# Uniform focus drilling leaves the fundamental's null in place

## Statement

A grating image of pitch $p$ is formed by the diffraction orders 0 and ±1 under on-axis coherent light. Let $z$ be the defocus, $\lambda$ the wavelength in the image medium, and $L$ the length of a uniform focus travel centred on $z$. In the paraxial approximation, the first harmonic of the averaged intensity, divided by its undrilled value at best focus, is

$$F(z)=S\cos\frac{\pi\lambda z}{p^2},\qquad S=\frac{\sin Q}{Q},\qquad Q=\frac{\pi\lambda L}{2p^2},$$

with $S=1$ at $L=0$. Three consequences follow.

- If $S\ne0$, the zeros of $F$ lie at $z=\pm z_0,\pm3z_0,\dots$ with $z_0=p^2/(2\lambda)$, whatever $L$ is.
- If $Q=m\pi$ with $m=1,2,\dots$, the fundamental vanishes at every defocus.
- The second harmonic depends on neither $z$ nor $L$.

The null belongs to the fundamental. The image there keeps a modulation of period $p/2$.

## Premises and conventions

The grating is periodic along $x$, and $p$ is measured at image scale. The electric field is parallel to the lines, so the three amplitudes add as scalars. At best focus the amplitudes are $a_0>0$ for order 0 and $a_1>0$ for each of the orders ±1, and $r=a_1/a_0$. Defocus is the sole aberration. The orders ±1 propagate, so $s=\lambda/p<1$. Drilling adds intensities, with equal dose at each focus position in the travel.

Write $c=\sqrt{1-s^2}$ for the cosine of the first-order angle. Without the paraxial approximation, the statement keeps its form with

$$F=S\cos qz,\qquad Q=\frac{qL}{2},\qquad q=\frac{2\pi}{\lambda}(1-c),\qquad z_0=\frac{\pi}{2q}.$$

The paraxial rate is $q=\pi\lambda/p^2$. "Full phase" below means the unexpanded $q$.

## Dimensional analysis

The four lengths $\lambda,p,z,L$ form three independent ratios:

$$s=\frac{\lambda}{p},\qquad \zeta=\frac{\lambda z}{p^2},\qquad \ell=\frac{\lambda L}{p^2}.$$

In these variables

$$F=\cos(\pi u\zeta)\,\frac{\sin(\pi u\ell/2)}{\pi u\ell/2},\qquad u=\frac{2}{1+c}.$$

The paraxial limit is $s\to0$ at fixed $\zeta$ and $\ell$, where $u\to1$. Two ratios then suffice, and $p^2/\lambda$ is the common unit of defocus and travel. At fixed wavelength, doubling the pitch requires four times the travel for the same $S$. The amplitude ratio $r$ enters when the fundamental is compared with the second harmonic.

## Regimes and leading corrections

**Short travel, $Q\ll1$.** The fundamental loses a fraction that is quadratic in $L$:

$$S=1-\frac{Q^2}{6}+O(Q^4),\qquad 1-S\simeq\frac{\pi^2\lambda^2L^2}{24p^4}\quad\text{(paraxial)}.$$

**Long travel, $Q\gg1$.** Since $|\sin Q|\le1$, the fundamental obeys $|F|\le1/Q$. The image tends to a pattern of period $p/2$ that is the same at every defocus. Its contrast, $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$, is

$$V=\frac{2r^2}{1+2r^2}.$$

**Near the first zero of $S$.** For $Q=\pi(1+\epsilon)$ with $|\epsilon|\ll1$, $S\simeq-\epsilon$. The fundamental changes sign at every $z$ as the travel passes this length, while its nulls in $z$ on either side are the same.

**Small defocus, $|qz|\ll1$.** Here $F\simeq S(1-q^2z^2/2)$. For $S\ne0$, the ratio $F(z)/F(0)=\cos qz$ does not contain $L$. Drilling therefore leaves the relative focus response of the fundamental unchanged.

**Near the null.** For $z=z_0+\delta$ with $|q\delta|\ll1$, $F\simeq-Sq\delta$. The interval where $|F|<f$, for $f\ll|S|$, has the width $2f/(q|S|)$. Drilling with $0<|S|<1$ widens this interval about a fixed centre.

**Large pitch, $s\ll1$.** The expansion $u=1+s^2/4+O(s^4)$ gives

$$z_0\simeq\frac{p^2}{2\lambda}\left(1-\frac{\lambda^2}{4p^2}\right).$$

The added phase at defocus $z$ is $\pi\zeta s^2/4$ to leading order. It reaches one radian at $|z|=4p^4/(\pi\lambda^3)$, so a small $s$ alone does not justify the paraxial phase at arbitrarily large defocus.

**Smallest pitch, $p\to\lambda$ from above.** Now $c\to0$ and $u=2(1-c)+O(c^2)$. The exact relation

$$z_0=\frac{\lambda}{4(1-c)}$$

gives $z_0\simeq(\lambda/4)(1+c)$. The limit is half the paraxial value at $p=\lambda$.

## Crossovers

**In travel.** The short-travel limit $S=1$ meets the long-travel envelope $1/Q$ at $Q=1$, hence at $L=2/q$. The first root of $S=1/2$ is $Q=$ 1.895. The first complete loss of the fundamental occurs at $L=2\pi/q$.

**In pitch.** At fixed $L$, a chosen value $Q_*$ is reached at the pitch

$$p_*=\frac{\lambda}{\sqrt{h(2-h)}},\qquad h=\frac{Q_*\lambda}{\pi L},\qquad 0<h<1.$$

For $h\ll1$ this becomes $p_*\simeq\sqrt{\pi\lambda L/(2Q_*)}$. Setting $Q_*=\pi$ gives $h=\lambda/L$. Hence a travel $L\le\lambda$ cannot extinguish the fundamental at any pitch $p>\lambda$.

**Between harmonics.** The two harmonic amplitudes are equal where $|F|=r/2$. If $r<2|S|$, the crossover nearest to best focus is

$$z_h=\frac1q\arccos\frac{r}{2|S|}.$$

For short travel it moves inward from its undrilled position by

$$|\Delta z_h|\simeq\frac{Q^2}{6q}\,\frac{r/2}{\sqrt{1-r^2/4}}.$$

Drilling thus moves the defocus at which the second harmonic takes over, though it does not move the null.

## Numbers for a KrF exposure

The pitch is 500 nm and the focus travel is 500 nm. The KrF source is represented by an assumed wavelength of 248 nm, and the image medium is assumed to have refractive index 1. The model mask is a thin binary grating with clear width $p/2$ and transmission 1 or 0. Its orders pass the pupil with unchanged relative amplitudes, so $a_0=1/2$, $a_1=1/\pi$ and $r=2/\pi$.

| Quantity | Paraxial | Full phase |
|---|---:|---:|
| First null $z_0$ (nm) | 504 | 471 |
| Drilling parameter $Q$ | 0.779 | 0.834 |
| Multiplier $S$ | 0.902 | 0.888 |
| Travel for $Q=1$ (nm) | 642 | 600 |
| Travel for $S=1/2$ (nm) | 1216 | 1136 |
| Travel for first $S=0$ (nm) | 2016 | 1883 |
| Pitch for $Q=1$ at the given travel (nm) | 441 | 460 |
| Pitch for $Q=\pi$ at the given travel (nm) | 249 | 287 |
| Harmonic crossover $z_h$, drilled (nm) | 388 | 361 |
| Harmonic crossover $z_h$, undrilled (nm) | 400 | 374 |

Both values of $Q$ are below 1, so the setting lies on the short-travel side of the crossover. The paraxial estimate $1-Q^2/6$ is 0.8988, against $S=$ 0.9019. At the null the remaining pattern of period $p/2$ has contrast $V=$ 0.448.

The full phase brings the null closer to best focus than the paraxial phase does. This shift comes from the propagation angle: within each column, the null is the same with and without drilling.

The undrilled fundamental is compared with the fundamental drilled over travels of 500 nm, 1000 nm and 2500 nm in the plot of $F$ against defocus, which uses the full phase at a pitch of 500 nm and a wavelength of 248 nm. The longer the travel among these, the flatter the curve, and at the longest the sign is reversed. All four curves nevertheless cross zero at the same defocus, $z_0=$ 471 nm.

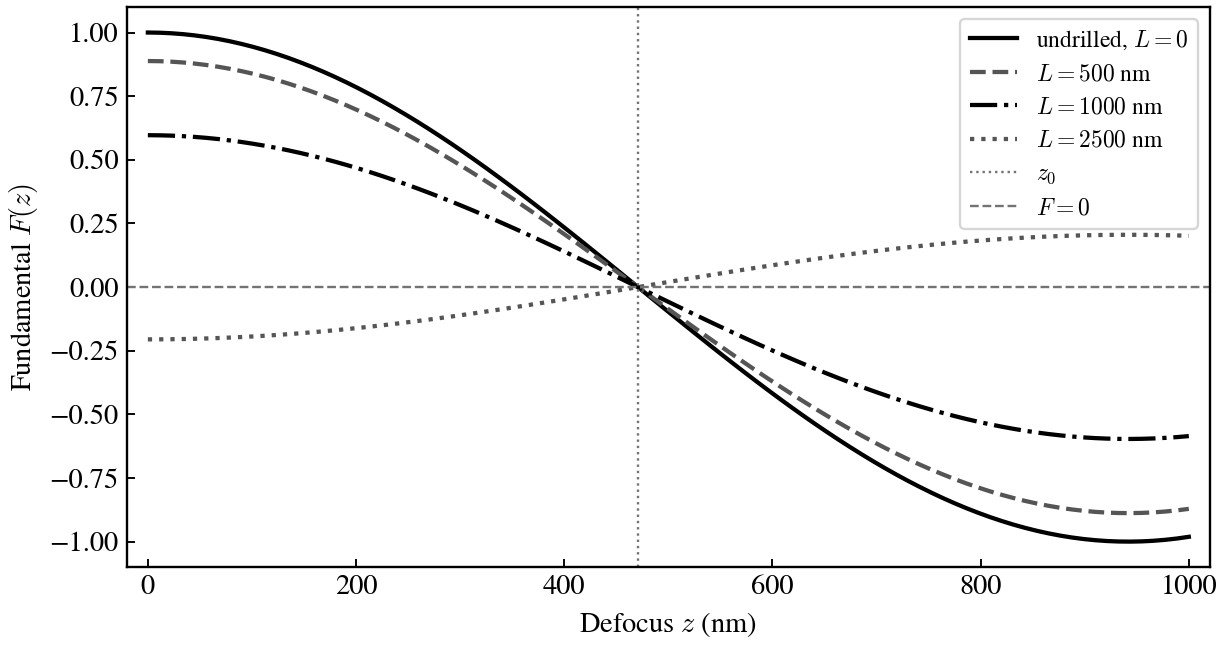

## Proof

**Three-beam intensity.** Let $k=2\pi/\lambda$ and $g=2\pi/p$. The field is

$$E=a_0e^{ikz}+2a_1e^{ikcz}\cos gx.$$

The phase difference between order 0 and the orders ±1 is $qz$ with $q=k(1-c)$. Taking the squared modulus and using $2\cos^2gx=1+\cos2gx$ gives

$$I=a_0^2+2a_1^2+4a_0a_1\cos(qz)\cos(gx)+2a_1^2\cos(2gx).$$

The orders +1 and −1 have equal phases at every $z$, so the last term contains no defocus.

**Average over focus.** Only the third term depends on $z$. Its average is

$$\frac1L\int_{-L/2}^{L/2}\cos[q(z+t)]\,dt
=\frac{\sin[q(z+L/2)]-\sin[q(z-L/2)]}{qL}
=\cos(qz)\frac{\sin(qL/2)}{qL/2}.$$

This is $F$. The multiplier does not contain $z$, so a nonzero $S$ neither removes nor adds a zero. At a null, $\cos[q(z_0+t)]=-\sin qt$ is odd in $t$, and the two halves of the travel cancel.

**Paraxial form.** Since $1-c=s^2/(1+c)$,

$$q=\frac{2\pi}{\lambda}\frac{s^2}{1+c}=\frac{\pi\lambda}{p^2}\,u.$$

Inserting $c=1-s^2/2+O(s^4)$ gives $u=1+s^2/4+O(s^4)$, whose leading term yields the opening statement.

**Corrections in travel.** The series $\sin Q=Q-Q^3/6+O(Q^5)$ gives the short-travel law. Near the first zero, $\sin[\pi(1+\epsilon)]=-\sin\pi\epsilon$, and division by $\pi(1+\epsilon)$ gives $-\epsilon$ to first order.

**Pitch crossover.** The condition $Q_*=\pi L(1-c)/\lambda$ gives $1-c=h$. Then $s^2=1-(1-h)^2=h(2-h)$, and $p_*=\lambda/s$.

**Harmonic crossover.** Equality of $4a_0a_1|F|$ and $2a_1^2$ gives $|F|=r/2$. Differentiating $\arccos[r/(2S)]$ with respect to $S$ at $S=1$ gives $(r/2)/\sqrt{1-r^2/4}$. Multiplication by the change $-Q^2/6$ in $S$ and by $1/q$ gives the inward shift.

**Contrast at the null.** With $F=0$, the intensity runs from $a_0^2$ to $a_0^2+4a_1^2$. The difference divided by the sum is $4a_1^2/(2a_0^2+4a_1^2)=V$. The same extremes hold in the long-travel limit. ∎